# Response of In₂O₃ growth to changes in flux

## Problem

An In₂O₃ film grows by molecular-beam epitaxy in a low-flux oxygen plasma. The indium flux is $J_{\rm In}$ = 2.4 × 10¹⁴ $\mathrm{cm^{-2}\,s^{-1}}$ and the flux of reactive oxygen is $J_{\rm O}$ = 2.0 × 10¹⁴ $\mathrm{cm^{-2}\,s^{-1}}$, both counted in atoms. A run lasts $t$ = 1000 s. The film has an assumed density of $n$ = 1.5 × 10²² In₂O₃ formula units per cm³.

Growth proceeds in two steps:

$$2\,\mathrm{In}+\mathrm{O}\to\mathrm{In_2O},\qquad \mathrm{In_2O}+2\,\mathrm{O}\to\mathrm{In_2O_3}.$$

The premises are:

- The surface is in a steady state.
- The first step has priority for oxygen and runs to completion as long as oxygen suffices.
- The second step uses all the oxygen that remains, or all the In₂O, whichever runs out first.
- Excess In₂O desorbs.
- In₂O₃, once formed, neither decomposes nor reacts with arriving indium.

Predict how the In₂O₃ formation rate $R$, in formula units per area and time, responds to each change below. Give the sign by reasoning, then calculate the size. Each change starts from the original conditions.

- **(a)** The indium flux rises by 10 %.
- **(b)** The oxygen flux rises by 10 %.
- **(c)** Both fluxes rise by 10 %.
- **(d)** The indium flux is halved.
- **(e)** The oxygen flux is halved.
- **(f)** The same number of indium atoms arrives as In₂O molecules instead of as atoms.

## Solution

### The rate law

The complete first step produces $J_{\rm In}/2$ molecules of In₂O per area and time, and it consumes $J_{\rm In}/2$ oxygen atoms. This leaves $J_{\rm O}-J_{\rm In}/2$ oxygen atoms for the second step, which needs two per formula unit. The second step is limited either by In₂O or by this remaining oxygen:

$$R=\max\left\{0,\ \min\left(\frac{J_{\rm In}}{2},\ \frac{J_{\rm O}}{2}-\frac{J_{\rm In}}{4}\right)\right\}.$$

The first entry of the minimum rises with $J_{\rm In}$ and the second falls, so the peak lies where they are equal:

$$\frac{J_{\rm In}}{2}=\frac{J_{\rm O}}{2}-\frac{J_{\rm In}}{4}\quad\Rightarrow\quad J_{\rm In}=\frac{2}{3}J_{\rm O},\qquad R_{\rm max}=\frac{J_{\rm O}}{3}.$$

This is the stoichiometric flux, with two indium atoms for three oxygen atoms. Growth stops at $J_{\rm In}=2J_{\rm O}$, three times that flux, because the first step then takes all the oxygen. At still higher indium flux no oxygen is left for the second step either, hence the floor at zero.

### The starting point

Let $x=J_{\rm In}/J_{\rm O}$. Here $x$ = 1.20, which lies between $2/3$ and $2$. The second step is therefore short of oxygen, and

$$R_0=\frac{J_{\rm O}}{2}-\frac{J_{\rm In}}{4}.$$

The value is $R_0$ = 4.00 × 10¹³ $\mathrm{cm^{-2}\,s^{-1}}$. The thickness $d=Rt/n$ grown in one run is 26.7 nm.

The desorbing In₂O flux is

$$D=\frac{J_{\rm In}}{2}-R_0=\frac{3J_{\rm In}}{4}-\frac{J_{\rm O}}{2},$$

or 8.00 × 10¹³ $\mathrm{cm^{-2}\,s^{-1}}$. As a check, the oxygen leaving in In₂O and that built into the film add up to the supply: $D+3R_0=J_{\rm O}$.

For a fractional change $\delta$ of one flux, the linear expression for $R_0$ gives

$$\left.\frac{\Delta R}{R_0}\right|_{\rm In}=-\frac{x}{2-x}\,\delta,\qquad \left.\frac{\Delta R}{R_0}\right|_{\rm O}=\frac{2}{2-x}\,\delta .$$

Both formulas hold for finite $\delta$ as long as the new flux ratio stays between $2/3$ and $2$.

### (a) More indium

**Reasoning.** In₂O is already in excess. Two additional indium atoms bind one more oxygen atom in the first step and thereby withdraw it from the second. The rate falls.

**Calculation.** The factor $-x/(2-x)$ is −1.50. The rate falls by 15 %, a larger percentage than the change in flux.

### (b) More oxygen

**Reasoning.** The oxygen demand of the first step is already met. Every additional oxygen atom goes to the second step, so the rate rises.

**Calculation.** The factor $2/(2-x)$ is 2.50. The rate rises by 25 %. The percentage exceeds that of the flux because the whole increment serves the second step, whereas the original supply is shared between both steps.

### (c) More of both

**Reasoning.** The ratio $x$ is unchanged, so the oxygen is divided between the two steps in the same proportion. The rate scales with the fluxes.

**Calculation.** The two factors add up to

$$-\frac{x}{2-x}+\frac{2}{2-x}=1,$$

and the rate rises by 10 %.

### (d) Half the indium

**Reasoning.** Less indium first frees oxygen for the second step, and the rate climbs. The peak lies at $J_{\rm In}=2J_{\rm O}/3$, or 1.33 × 10¹⁴ $\mathrm{cm^{-2}\,s^{-1}}$. The halved flux, 1.20 × 10¹⁴ $\mathrm{cm^{-2}\,s^{-1}}$, lies below it. The rate therefore passes its maximum and comes part of the way down again, so the formula used in (a) no longer applies.

**Calculation.** All In₂O is now converted, and $R$ equals half the new indium flux, 6.00 × 10¹³ $\mathrm{cm^{-2}\,s^{-1}}$. This is a rise of 50 %. Extending the formula of (a) across the peak would give a rise of 75 %, which is too large. At the peak itself the rise is 66.7 %.

### (e) Half the oxygen

**Reasoning.** Halving $J_{\rm O}$ halves the cutoff flux $2J_{\rm O}$. If the cutoff drops below the unchanged indium flux, growth stops.

**Calculation.** The new cutoff is 2.0 × 10¹⁴ $\mathrm{cm^{-2}\,s^{-1}}$, which is below $J_{\rm In}$. Hence $R=0$. Growth already ends when the oxygen flux has fallen to $J_{\rm In}/2$, a reduction by the fraction $1-x/2$, or 40 %.

### (f) Indium supplied as In₂O

**Reasoning.** The first step is bypassed, and the plasma no longer has to supply its oxygen. All reactive oxygen is available to the second step, so the rate rises.

**Calculation.** The molecular flux is $J_{\rm In}/2$, and the rate law becomes

$$R=\min\left(\frac{J_{\rm In}}{2},\ \frac{J_{\rm O}}{2}\right).$$

Since $x>1$, oxygen is limiting and $R=J_{\rm O}/2$. The rate grows by the factor

$$\frac{J_{\rm O}/2}{J_{\rm O}/2-J_{\rm In}/4}=\frac{2}{2-x},$$

which is 2.50. The cutoff disappears as well, since a further increase of the In₂O flux leaves $R$ at $J_{\rm O}/2$.

The formation rate $R$ is plotted against the indium flux, counted in atoms, for atomic indium and for an In₂O beam at $J_{\rm O}$ = 2.0 × 10¹⁴ $\mathrm{cm^{-2}\,s^{-1}}$, and for atomic indium at half that oxygen flux. With atomic indium the rate peaks and then falls to zero, and halving the oxygen flux moves the cutoff below the original indium flux. With the In₂O beam the rate levels off instead.

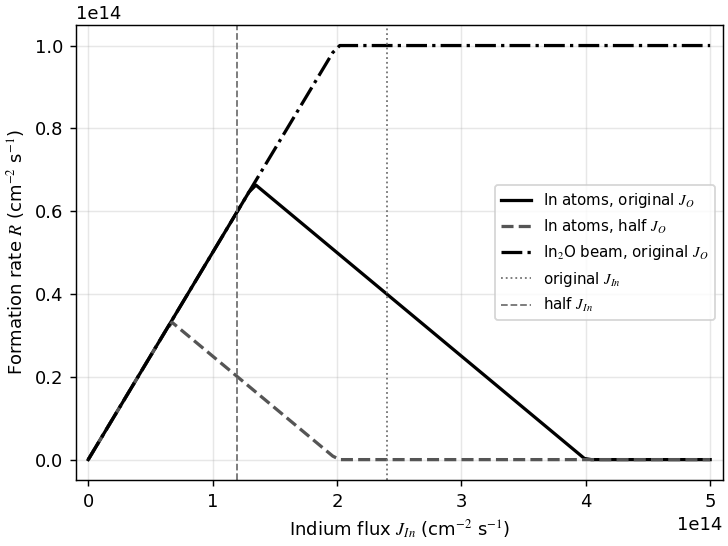

### Summary of results

| Change | $R$ ($\mathrm{cm^{-2}\,s^{-1}}$) | $R/R_0$ | Thickness per run (nm) |
|---|---|---|---|
| None | 4.00 × 10¹³ | 1 | 26.7 |
| (a) Indium up | 3.40 × 10¹³ | 0.850 | 22.7 |
| (b) Oxygen up | 5.00 × 10¹³ | 1.25 | 33.3 |
| (c) Both up | 4.40 × 10¹³ | 1.10 | 29.3 |
| (d) Indium halved | 6.00 × 10¹³ | 1.50 | 40 |
| (e) Oxygen halved | 0 | 0 | 0 |
| (f) In₂O beam | 1.00 × 10¹⁴ | 2.50 | 66.7 |

The thicknesses rest on the assumed density $n$. The ratios $R/R_0$ do not depend on it.